\section*{Two-stage ligand removal on a gate oxide: solution}

\textbf{Question.} On a model gate-oxide surface, excess water vapour at constant pressure strips a bound metal complex of its two ligands, one after the other. The complex carries two ligands in state A, one in B and none in C. Both steps are irreversible and first order, and no complex leaves the surface:
\begin{equation}
\mathrm{A}\xrightarrow{k_1}\mathrm{B}\xrightarrow{k_2}\mathrm{C},\qquad k_2>k_1 .
\tag{1}
\end{equation}
Square brackets denote numbers per area. At $t=0$, $[\mathrm{A}]=n_0$ and $[\mathrm{B}]=[\mathrm{C}]=0$. The assumed parameters are $k_1=0.1\ \mathrm{s^{-1}}$, $k_2=2\ \mathrm{s^{-1}}$ and $n_0=2\ \mathrm{nm^{-2}}$. Find $[\mathrm{B}]$ at $t=0.1\ \mathrm{s}$.

\subsection*{Wrong attempt: its answer is incorrect}

Since $k_2>k_1$, the density of B is taken as steady:
\begin{equation}
\frac{d[\mathrm{B}]}{dt}=k_1[\mathrm{A}]-k_2[\mathrm{B}]=0 .
\tag{W1}
\end{equation}
With $[\mathrm{A}]=n_0e^{-k_1t}$ this gives
\begin{equation}
[\mathrm{B}]=[\mathrm{B}]_{\mathrm{ss}}=\frac{k_1}{k_2}\,n_0e^{-k_1t}
=0.0990\ \mathrm{nm^{-2}}\quad\text{(wrong)}.
\tag{W2}
\end{equation}

\subsection*{Symptom}

Every A consumed is now B or C, so
\begin{equation}
[\mathrm{B}]+[\mathrm{C}]=n_0\left(1-e^{-k_1t}\right)=0.0199\ \mathrm{nm^{-2}} .
\tag{2}
\end{equation}
The attempt has more B than A consumed. It would require $[\mathrm{C}]=-0.0791\ \mathrm{nm^{-2}}$, a negative density.

\subsection*{Faulty line}

The fault is (W1). At $t=0$, $[\mathrm{B}]=0$ and $d[\mathrm{B}]/dt=k_1n_0$, which is not zero. The time asked for is shorter than $1/k_2=0.500\ \mathrm{s}$, and B is still building up.

\subsection*{Mended derivation}

Keep the derivative and multiply the rate equation by $e^{k_2t}$:
\begin{equation}
\frac{d}{dt}\left([\mathrm{B}]e^{k_2t}\right)=k_1n_0e^{(k_2-k_1)t} .
\tag{3}
\end{equation}
Integration from $0$ to $t$ with $[\mathrm{B}](0)=0$ gives
\begin{equation}
[\mathrm{B}]=\frac{k_1n_0}{k_2-k_1}\left(e^{-k_1t}-e^{-k_2t}\right) .
\tag{4}
\end{equation}
Division by $[\mathrm{B}]_{\mathrm{ss}}$ gives
\begin{equation}
R=\frac{[\mathrm{B}]}{[\mathrm{B}]_{\mathrm{ss}}}
=\frac{1-e^{-(k_2-k_1)t}}{1-k_1/k_2} .
\tag{5}
\end{equation}
At the time asked for, (4) yields
\begin{equation}
[\mathrm{B}]=0.0180\ \mathrm{nm^{-2}}\quad\text{(correct)},
\tag{6}
\end{equation}
which is below the bound set by (2).

\subsection*{Size of the error}

Here $R=0.182$, so the attempt is too large by a factor $1/R=5.49$. The derivative dropped in (W1), as a fraction of the formation rate, is
\begin{equation}
\frac{d[\mathrm{B}]/dt}{k_1[\mathrm{A}]}=1-R=0.818 .
\tag{7}
\end{equation}

The exponential in (5) decays with the time constant $1/(k_2-k_1)=0.526\ \mathrm{s}$. At long times
\begin{equation}
R-1\to\frac{k_1}{k_2-k_1}=0.0526,\qquad
\frac{[\mathrm{B}]_{\mathrm{ss}}-[\mathrm{B}]}{[\mathrm{B}]}\to-\frac{k_1}{k_2}=-0.0500 .
\tag{8}
\end{equation}
The first limit is the excess of $[\mathrm{B}]$ relative to $[\mathrm{B}]_{\mathrm{ss}}$. The second is the error of the approximation relative to $[\mathrm{B}]$. By (5), the steady-state formula is accurate when both $(k_2-k_1)t\gg1$ and $k_1\ll k_2$ hold.

The steady-state density (W2) is compared with the full result (4) as a function of time, for $k_1=0.1\ \mathrm{s^{-1}}$, $k_2=2\ \mathrm{s^{-1}}$ and $n_0=2\ \mathrm{nm^{-2}}$. At the time asked for, the full result is still rising from zero, far below the steady-state curve. The curves cross at $t=1.58\ \mathrm{s}$, where $[\mathrm{B}]$ has its maximum, and from then on the full result stays slightly above the steady-state density.

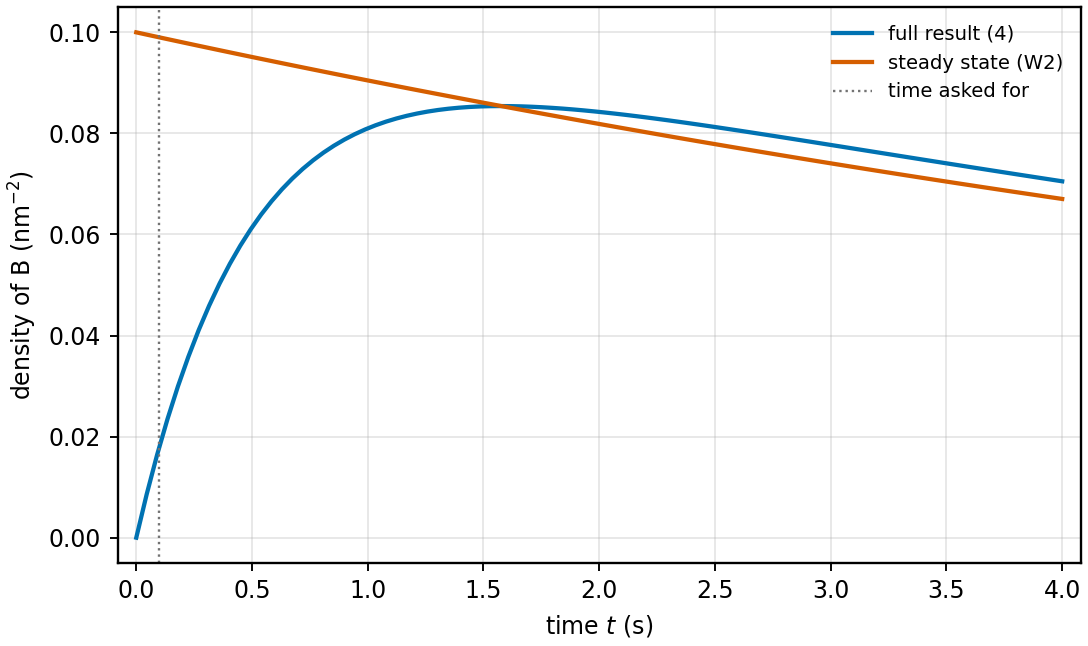

